# One Krylov step between permission and guarantee

A Lanczos run seeks the ground level $E_0$ of a model electron on a 200-site chain with two attractive sites. Its start has amplitude only $10^{-6}$ on the ground state, and the lowest Ritz value lingers at the first excited level $E_1$. Each dotted line marks the smallest weight outside the ground state, $1-a$, available in the $m$-step Krylov space $K_m$.

Two lines bound the energy. A vector with no $E_1$ component has its outside weight at $E_2$ or higher, so it cannot lie below C. No vector can lie above A, where all that weight sits at the top level $E_{\max}$.

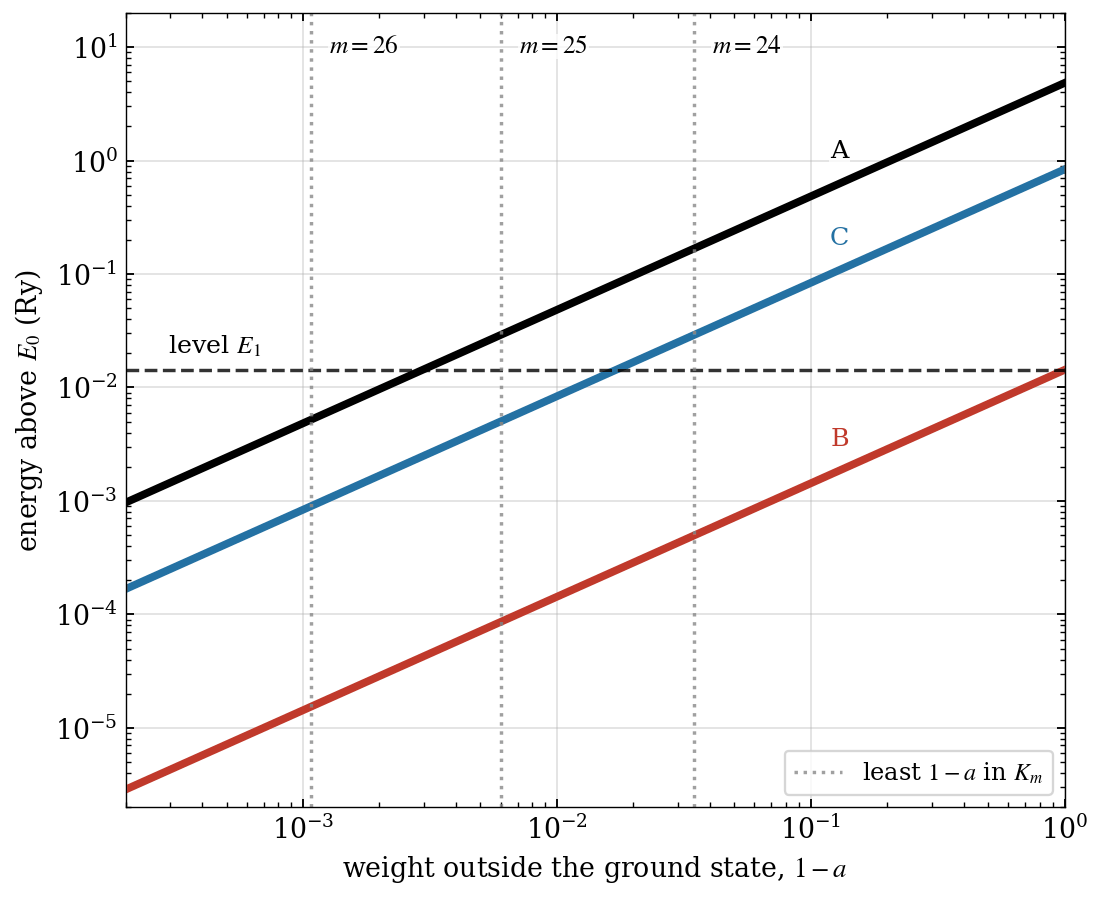

Reading C and A at the dotted lines, to roughly ten per cent:

| $m$ | C (Ry) | A (Ry) |
|---:|---:|---:|
| 24 | 0.03 | 0.17 |
| 25 | 0.005 | 0.03 |
| 26 | 0.0009 | 0.005 |

Compare each entry with the dashed level. Once $K_m$ contains the $E_1$ state, as it very nearly does here, only a vector free of that state can bring the Ritz value down. C therefore says when escape is permitted, A when it is guaranteed. Only one row falls between the two verdicts.

The table also repeats itself diagonally: each A entry equals the C entry one row above. One Krylov step shrinks the outside weight by about the same factor that separates the lines,

$$R=\frac{E_{\max}-E_0}{E_2-E_0}\approx5.8 .$$

This match is particular to this spectrum. Once $1-a$ is small, the Chebyshev estimate of its shrinkage per step is

$$\left(\frac{\sqrt R+1}{\sqrt R-1}\right)^2\approx5.9 .$$

A larger $R$ moves A and C apart and also slows the shrinkage. At $R=100$ the factor per step is only 1.5, and crossing the undecided strip would take $\ln100/\ln1.49\approx12$ steps.